Dear colleague,

Suppose your SRAM read is timed for a yield of 6 sigma, with a cell-current spread of 15 percent of the mean. If one parameter changes by 5 percent, which way does the sense-enable time move, and how far?

**The model**

A cell draws a constant current $I$ from a bitline of capacitance $C$, while the other bitline stays at their common precharge voltage. The signal at time $t$ is $It/C$. The amplifier reads correctly if this exceeds its offset $V_{os}$, counted positive when it opposes the stored value.

I take $I$ and $V_{os}$ to be independent and Gaussian throughout their tails, with means $\mu>0$ and zero and standard deviations $\sigma_I$ and $\sigma_{os}$. A $z$-sigma yield ($z>0$) means that a random cell–amplifier pair misreads a given stored value with probability at most $\Phi(-z)$, where $\Phi$ is the standard normal distribution function. These premises set the range of validity.

The margin $It/C-V_{os}$ is then Gaussian, with mean $\mu t/C$ and variance $(\sigma_I t/C)^2+\sigma_{os}^2$. It is negative with probability $\Phi(-Z)$, where

$$Z(t)=\frac{\mu}{\sqrt{\sigma_I^2+(C\sigma_{os}/t)^2}}.$$

$Z$ rises monotonically toward $\mu/\sigma_I$, so no waiting time suffices if $\mu/\sigma_I\le z$. Otherwise, solving $Z=z$ gives the earliest sense-enable time,

$$t_s=\frac{Cz\sigma_{os}}{\sqrt{\mu^2-z^2\sigma_I^2}}=\frac{t_0}{\sqrt{1-x^2}},\qquad t_0=\frac{Cz\sigma_{os}}{\mu},\quad x=\frac{z\sigma_I}{\mu}.$$

Your setting has $x$ = 0.90. With assumed model values $C$ = 50 fF, $\mu$ = 20 µA and $\sigma_{os}$ = 10 mV, identical cells would need $t_0$ = 150 ps, whereas the scattered cells need $t_s$ = 344 ps.

**The response by reasoning**

At $t_s$ the margin's standard deviation is $1/z$ of its mean. The cell therefore contributes the fraction $x^2$ of the variance, here 81 percent. Waiting multiplies the mean signal and the cell's scatter alike, so it improves $Z$ through the offset's share, $1-x^2$:

$$d\ln Z=d\ln\mu-x^2\,d\ln\sigma_I+(1-x^2)\,d\ln\frac{t}{C\sigma_{os}}.$$

To first order, each percent of lost $Z$ costs $G=1/(1-x^2)$ = 5.26 percent in time. Keeping $Z=z$ gives

$$d\ln t_s=d\ln(C\sigma_{os})+G\,(d\ln z-d\ln\mu)+(G-1)\,d\ln\sigma_I.$$

I therefore predict:

- Less offset or capacitance shortens the time in proportion.
- Scaling up every cell's current shortens it in inverse proportion, because $x$ is unchanged.
- Raising the mean at fixed $\sigma_I$ shortens it by 5.26 percent per percent, because it also lowers $x$.
- Widening the current spread lengthens it by 4.26 percent per percent.
- Raising $z$ lengthens it by 5.26 percent per percent.

**The response by calculation**

Multiply the chosen parameter by $f$, here 1.05 (up) or 0.95 (down), and hold the others fixed. The ratio of new to old time depends on $f$ and $x$ alone, so the three assumed values cancel.

| Change | Ratio of times | First-order estimate (%) | Full change (%) |
|---|---|---|---|
| $\sigma_{os}$ or $C$ down | $f$ | -5.0 | -5.0 |
| $\mu$ and $\sigma_I$ both up | $1/f$ | -5.0 | -4.8 |
| $\mu$ up | $\sqrt{(1-x^2)/(f^2-x^2)}$ | −26.3 | −19.4 |
| $\mu$ down | as above | +26.3 | +43.3 |
| $\sigma_I$ down | $\sqrt{(1-x^2)/(1-f^2x^2)}$ | −21.3 | −16.0 |
| $\sigma_I$ up | as above | +21.3 | +33.3 |
| $z$ up | $f\sqrt{(1-x^2)/(1-f^2x^2)}$ | +26.3 | +39.9 |

All signs agree with the reasoning. In the last five rows, penalties exceed the estimate and gains fall short of it. The binomial series explains this:

$$t_s=C\sigma_{os}\sum_{n=0}^{\infty}\binom{2n}{n}\frac{z^{2n+1}\sigma_I^{2n}}{4^n\,\mu^{2n+1}},\qquad x<1.$$

Each term is convex in $\mu$, $\sigma_I$ and $z$ separately, so $t_s$ lies above its tangent in each.

The ratio of new to old time is plotted against $f$ for each change, starting from your $x$ = 0.90, with the table's factors 0.95 and 1.05 marked. Changes that leave $x$ fixed move the time only gently, whereas the curves for $\mu$, $\sigma_I$ and $z$ alone are steep and bend upward as $x$ approaches 1. The tangent drawn for $\mu$ shows how the first-order estimate understates the penalty and overstates the gain.

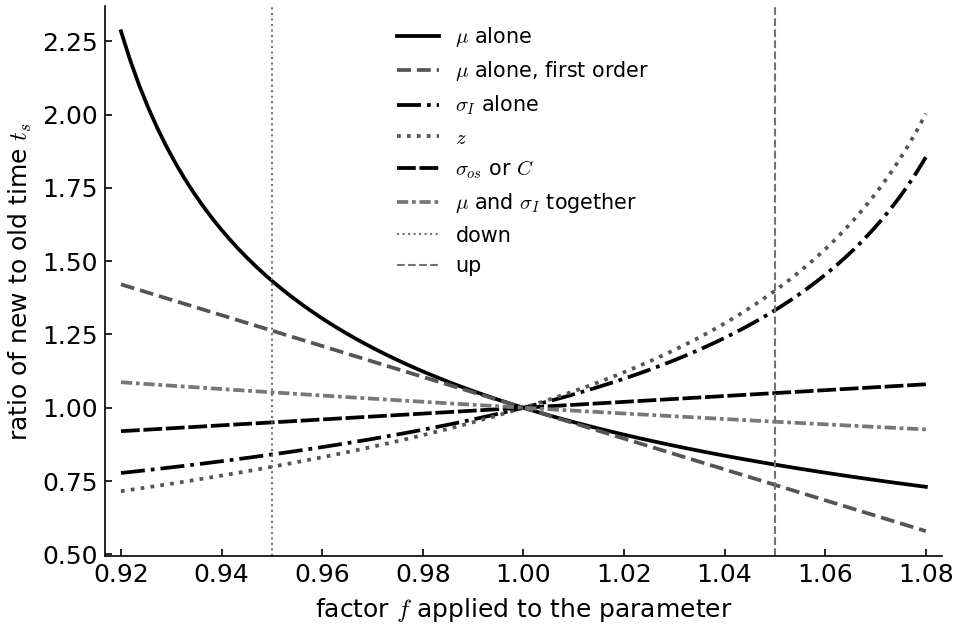

A read assist that raises both mean and spread at fixed $C\sigma_{os}$ saves time if it increases $\mu^2-z^2\sigma_I^2$. A gain of 5 percent in the mean is thus cancelled by a rise of 6.14 percent in $\sigma_I$.

**Changes that reach the divergence**

The time diverges at $x=1$. You reach that point by lowering $\mu$ by 10 percent, raising $\sigma_I$ by 11.1 percent, or demanding $z$ = 6.67.

As $t\to\infty$, the failure probability falls to $\Phi(-\mu/\sigma_I)$, the weight that the Gaussian premise gives to negative currents. In your setting this floor is 1.3 × 10⁻¹¹, below the target of 9.9 × 10⁻¹⁰. At a spread of 17 percent it is 2.0 × 10⁻⁹, above the target, and no reduction of offset or capacitance lowers it.

**Telling the changes apart**

Convert your failure fraction at each enable time into $Z$. Rearranging $Z(t)$ gives

$$\left(\frac{Z}{t}\right)^2=\frac{\mu^2-\sigma_I^2Z^2}{C^2\sigma_{os}^2},$$

a straight line for $(Z/t)^2$ against $Z^2$. A change of $\mu$ alone shifts this line parallel to itself. A change of $\sigma_I$ alone pivots it about its vertical intercept. A change of offset or capacitance pivots it about its horizontal intercept, $(\mu/\sigma_I)^2$, the square of the yield limit that your waiting approaches.